# Where VCl₄ gives way to VOCl₃

**Student:** Two vanadium-bearing solids are etched in chlorine that carries a little oxygen. One releases far more vanadium than the other. Why should the gas composition at which $p(\mathrm{VOCl_3})=p(\mathrm{VCl_4})$ be the same over both?

**Lecturer:** Let the solid supply vanadium at activity $a_\mathrm{V}$. Take ideal gases at equilibrium, and let $p(i)$ in every equation mean the partial pressure divided by the standard pressure of 1 bar, which is 100000 Pa. The two formation reactions are

$$\mathrm{V+2\,Cl_2=VCl_4},\qquad p(\mathrm{VCl_4})=K_1a_\mathrm{V}\,p(\mathrm{Cl_2})^{2},$$

$$\mathrm{V+\tfrac32Cl_2+\tfrac12O_2=VOCl_3},\qquad p(\mathrm{VOCl_3})=K_2a_\mathrm{V}\,p(\mathrm{Cl_2})^{3/2}p(\mathrm{O_2})^{1/2}.$$

Divide the second by the first. The activity cancels:

$$r\equiv\frac{p(\mathrm{VOCl_3})}{p(\mathrm{VCl_4})}=K\left(\frac{p(\mathrm{O_2})}{p(\mathrm{Cl_2})}\right)^{1/2},\qquad K=\frac{K_2}{K_1}.$$

The solid sets how much vanadium is in the gas. It doesn't set how that vanadium is shared between the two molecules once $T$, $p(\mathrm{O_2})$ and $p(\mathrm{Cl_2})$ are fixed.

**Student:** But an oxide can release oxygen as it is etched. Then the solid does change the ratio.

**Lecturer:** It changes $p(\mathrm{O_2})$, and the ratio follows. That moves your operating point. The line on which $r=1$ stays where it is, because $K$ depends on temperature alone. You don't even need equilibrium with the solid. It is enough that the four gases are in equilibrium with one another through

$$\mathrm{VCl_4+\tfrac12O_2=VOCl_3+\tfrac12Cl_2}.$$

**Student:** Why half a Cl₂? An oxide ion carries twice the charge of a chloride ion. Shouldn't one oxygen replace two chlorines?

**Lecturer:** It does if the metal keeps its oxidation number. To cover both cases, let $\delta$ be the number of halogen atoms lost per molecule:

$$\mathrm{MX}_n+\tfrac a2\mathrm{O_2}=\mathrm{MO}_a\mathrm{X}_{n-\delta}+\tfrac\delta2\mathrm{X_2}.$$

Setting the two metal-bearing pressures equal in the mass-action law leaves $p(\mathrm{X_2})^{\delta/2}/p(\mathrm{O_2})^{a/2}=K$, so

$$\frac{p(\mathrm{X_2})}{p(\mathrm{O_2})^{a/\delta}}=K^{2/\delta}.$$

With $\delta=2a$ the oxidation number is unchanged and the condition becomes $p(\mathrm{X_2})/p(\mathrm{O_2})^{1/2}=K^{1/a}$. From VCl₄ to VOCl₃ vanadium goes from +4 to +5, with $a=1$ and $\delta=1$. Therefore

$$q^*\equiv\left.\frac{p(\mathrm{Cl_2})}{p(\mathrm{O_2})}\right|_{r=1}=K^2.$$

A larger chlorine-to-oxygen ratio favours VCl₄, a smaller one VOCl₃.

## The data sheet

**Student:** Fine, but I have no value of $K$.

**Lecturer:** You'll infer it. These readings were made for the exercise and rounded as data are. Sources A and B are two different solids, and you aren't told what they are.

| Run | Source | $T$ / K | Cl₂ / Pa | VCl₄ / Pa | VOCl₃ / Pa | $E$ / V |
|---|---|---|---|---|---|---|
| 1 | A | 900 | 2000 | 125 | 204 | 0.8624 |
| 2 | B | 900 | 500 | 6.00 | 4.12 | 0.9212 |
| 3 | A | 1000 | 2000 | 280 | 247 | 0.8862 |
| 4 | B | 1000 | 500 | 11.0 | 24.6 | 0.8789 |
| 5 | A | 1100 | 2000 | 460 | 605 | 0.8720 |
| 6 | B | 1100 | 500 | 24.0 | 12.1 | 0.9486 |

$E$ is the voltage of an ideal oxide-ion cell, at the temperature of the gas, against oxygen at 1 bar. It is counted positive when the gas holds less oxygen than the reference. Four electrons pass per O₂, so Nernst's law gives

$$p(\mathrm{O_2})=\exp\!\left(-\frac{4FE}{RT}\right).$$

The independent standard errors are 0.02 (relative) in each vanadium pressure, 0.01 (relative) in each chlorine pressure and 0.001 V in each voltage. Temperatures are taken as exact.

**Your task:** find the reaction enthalpy $\Delta H^\circ$ and entropy $\Delta S^\circ$, both taken as constant over this range, and the crossover ratio $q^*$ at 1000 K. Give the errors of all three.

## From readings to equilibrium constants

**Student:** I take the logarithm of the mass-action law and insert the cell voltage:

$$y\equiv\ln K=\ln r+\tfrac12\ln p(\mathrm{Cl_2})+\frac{2FE}{RT}.$$

For run 1 the voltage means an oxygen pressure of 4.82 × 10⁻¹⁵ Pa, and $y$ = 20.773.

**Lecturer:** And its error?

**Student:** To first order, a relative error in a pressure is an absolute error in its logarithm. The ratio $r$ contains two vanadium pressures, the chlorine term has a factor one half, and the voltage has a factor $2F/(RT)$. With independent errors the squares add:

$$\sigma^2=2u_p^2+\tfrac14u_\mathrm{Cl}^2+\left(\frac{2Fu_E}{RT}\right)^2.$$

| $T$ / K | $\ln K$, source A | $\ln K$, source B | $\sigma$ of each |
|---|---|---|---|
| 900 | 20.773 | 20.731 | 0.039 |
| 1000 | 18.486 | 18.554 | 0.037 |
| 1100 | 16.716 | 16.681 | 0.036 |

They don't agree exactly, though. Isn't that the solid showing through?

**Lecturer:** Test it. Average the difference A minus B over the three temperatures and call it $D$. Its error is

$$u_D=\tfrac13\sqrt{2(\sigma_1^2+\sigma_2^2+\sigma_3^2)}.$$

**Student:** I get $D$ = 0.004 with $u_D$ = 0.030. So the difference is smaller than its error, while at each temperature both vanadium pressures differ between the sources by more than a factor of ten.

**Lecturer:** So these readings give no evidence of a dependence on the solid. A calibration error that shifts $\ln K$ by the same amount in both runs at one temperature can't produce or hide a difference here, because it cancels in $D$.

**Student:** You assumed $\delta=1$ to get that. Could the data tell me $\delta$ instead?

**Lecturer:** Yes, if you exchange the premise. Keep one oxygen per molecule, assume independence of the solid, and leave $\delta$ free. Then $\ln r+(\delta/2)\ln p(\mathrm{Cl_2})+2FE/(RT)$ must have the same average over both sources. Let $L$ be the logarithm of the ratio of chlorine pressures, A over B. Replacing $\delta=1$ by a general $\delta$ adds $(\delta-1)L/2$ to $D$. Setting the sum to zero gives

$$\delta=1-\frac{2D}{L},\qquad u_\delta=\frac{2u_D}{L},$$

where the error holds to first order near $\delta=1$.

**Student:** That is $\delta$ = 0.99 with an error of 0.04. A loss of two chlorines is more than twenty standard errors away.

But I can't claim both results from one difference, can I?

**Lecturer:** No. One number tests one premise at a time. The atom balance of VOCl₃ gives $\delta=1$ without any data, so we keep that and use $D$ as the test of the solid's role.

## Enthalpy and entropy

**Student:** Then I may average A and B at each temperature. Call the means $Y_j$, with variance $\sigma_j^2/2$. From $\Delta G^\circ=-RT\ln K$,

$$\ln K=\frac{\Delta S^\circ}{R}-\frac{\Delta H^\circ}{R}\,x,\qquad x=\frac1T,$$

which is a straight line in $x$.

**Lecturer:** Fit it by ordinary least squares, and write the answer so that the weight of each datum is visible. With $\bar x$ the mean of the three $x_j$,

$$b_j=\frac{x_j-\bar x}{\sum_k(x_k-\bar x)^2},\qquad c_j=\tfrac13-\bar x\,b_j,$$

$$\Delta H^\circ=-R\sum_jb_jY_j,\qquad \Delta S^\circ=R\sum_jc_jY_j.$$

Both results are linear in the data, so their errors follow directly:

$$u_H^2=\frac{R^2}{2}\sum_jb_j^2\sigma_j^2,\qquad u_S^2=\frac{R^2}{2}\sum_jc_j^2\sigma_j^2.$$

**Student:** I find

- $\Delta H^\circ$ = -166.8 kJ/mol, with an error of 1.5 kJ/mol;
- $\Delta S^\circ$ = -12.8 J/(mol K), with an error of 1.5 J/(mol K).

The largest residual of the six runs is 0.96 times its own $\sigma$, so the straight line is compatible with the readings.

**Lecturer:** Good. These are properties of the made-up data set. Now the crossover at 1000 K.

**Student:** I put both parameters into the line and get $\ln K$ = 18.522. For the error, may I add the squares of $u_S/R$ and $u_H/(RT)$? That gives 0.26.

**Lecturer:** You've treated the two parameters as independent. They come from the same three means. Work out their covariance:

$$\operatorname{cov}(\Delta H^\circ,\Delta S^\circ)=-\frac{R^2}{2}\sum_jb_jc_j\sigma_j^2.$$

**Student:** The correlation coefficient is 0.997. So if the enthalpy comes out too high, the entropy tends to come out too high as well, and in $\Delta S^\circ/R-\Delta H^\circ/(RT)$ the two errors largely cancel.

**Lecturer:** You can avoid the covariance by going back to the data:

$$\ln K(T)=\sum_jw_jY_j,\quad w_j=c_j+\frac{b_j}{T},\qquad u^2(\ln K)=\tfrac12\sum_jw_j^2\sigma_j^2.$$

**Student:** Now the error is 0.015. My first value was more than ten times too large.

**Lecturer:** And since $\ln q^*=2\ln K$, the error doubles on the way to the crossover. You have $q^*$ = 1.22 × 10¹⁶ with a relative error of 0.030 from scatter, to first order.

## Errors that all runs share

**Student:** That looks too good. What if the instrument misjudges VOCl₃ relative to VCl₄ by the same factor in every run? Repeating the runs wouldn't help.

**Lecturer:** It wouldn't. Suppose every reported $r$ is $g$ times the true one, and every reported voltage is too high by $\varepsilon$. Each $Y_j$ then shifts by

$$\ln g+\frac{2F\varepsilon}{R}\,x_j.$$

The definitions of the weights give four sums:

$$\sum_jb_j=0,\quad\sum_jb_jx_j=1,\quad\sum_jc_j=1,\quad\sum_jc_jx_j=0.$$

Insert the shift into the fit.

**Student:** The constant part drops out of the slope and the part in $x_j$ drops out of the intercept:

$$\text{shift of }\Delta S^\circ=R\ln g,\qquad \text{shift of }\Delta H^\circ=-2F\varepsilon.$$

So the sensitivity error goes entirely into the entropy, and the voltage offset entirely into the enthalpy.

**Lecturer:** Put in sizes. The exercise gives $\ln g$ a standard uncertainty of 0.05 and $\varepsilon$ one of 0.002 V, both centred on zero and independent of each other and of the scatter.

**Student:** Then I add squares again:

| Quantity | From scatter | From shared errors | Combined |
|---|---|---|---|
| $\Delta H^\circ$ / (kJ/mol) | 1.5 | 0.39 | 1.6 |
| $\Delta S^\circ$ / (J/(mol K)) | 1.5 | 0.42 | 1.6 |
| $\ln q^*$ at 1000 K | 0.030 | 0.14 | 0.14 |

The order is reversed! For the enthalpy, scatter is more than three times the shared error. For the crossover, the shared error is more than four times the scatter.

**Lecturer:** The weights explain it. A slope depends on differences between temperatures, which magnify scatter and remove constant shifts. The crossover at 1000 K lies inside the measured range, where averaging reduces scatter. But $\sum_jw_j=1$, so a shift common to all the $Y_j$ passes through undiminished.

**Student:** Then more runs at the same temperatures would improve the enthalpy, but would do little for the crossover until the calibration improves.

**Lecturer:** That follows from your table. State the result as an interval.

**Student:** At 1000 K one standard uncertainty in $\ln q^*$ spans $q^*$ from 1.06 × 10¹⁶ to 1.41 × 10¹⁶. With chlorine at 1000 Pa, the two vanadium pressures are equal at an oxygen pressure of 8.17 × 10⁻¹⁴ Pa, whichever source is in the furnace.

Sources A and B lie along the same line at each temperature when the measured $r$ is plotted against $p(\mathrm{Cl_2})/p(\mathrm{O_2})$, with the oxygen pressure taken from the cell voltage. The lines are $r=K\,[p(\mathrm{O_2})/p(\mathrm{Cl_2})]^{1/2}$ with $K$ from the fit, held at 900 K, 1000 K and 1100 K. Each crosses $r=1$ at its own $q^*$, which becomes smaller as the temperature rises.

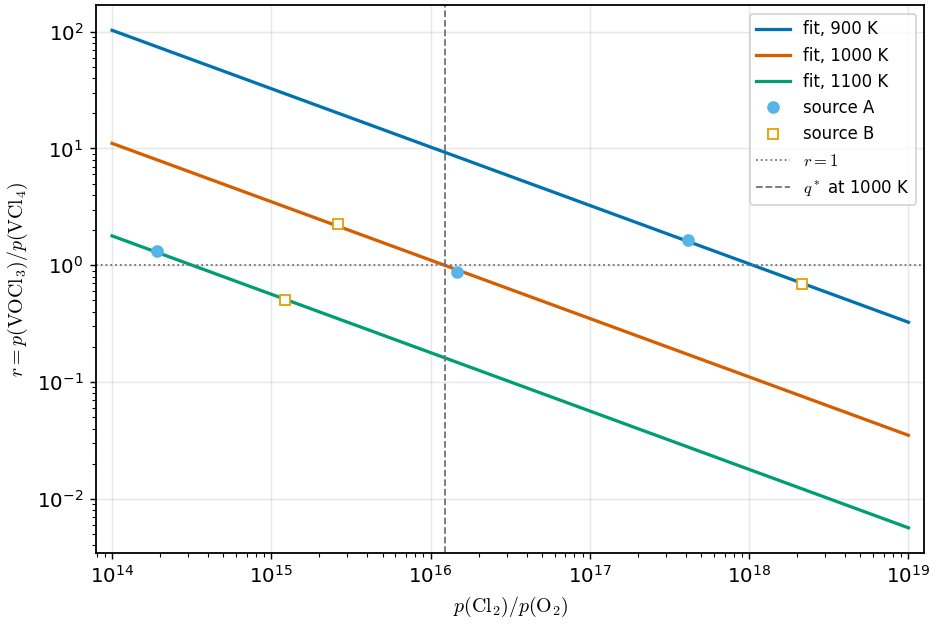

## Finding the line with the same cell

**Student:** Suppose I go back to the reactor and use the same cell to find the crossover. Does its offset still count against me?

**Lecturer:** Set $r=1$ in your formula for $\ln K$ and solve for the voltage:

$$E^*=\frac{RT}{2F}\left[\ln K-\tfrac12\ln p(\mathrm{Cl_2})\right].$$

An offset $\varepsilon$ raises the inferred $\ln K$ by $2F\varepsilon/(RT)$, so it raises the predicted $E^*$ by exactly $\varepsilon$.

**Student:** And the same cell, with the same offset, reads high by $\varepsilon$ at the true crossover. The two cancel.

**Lecturer:** So for that purpose you leave the offset out and keep the scatter and the sensitivity error:

$$u(E^*)=\frac{RT}{2F}\sqrt{u^2(\ln K)+u^2(\ln g)}.$$

**Student:** With chlorine at 1000 Pa, taken as exact, and the gas at 1000 K, I look for a reading of 0.8973 V, with an uncertainty of 0.0023 V for the inferred setting. Above that voltage there is less oxygen and VCl₄ has the higher pressure. Below it, VOCl₃ does. And I still don't need to know what the solid is.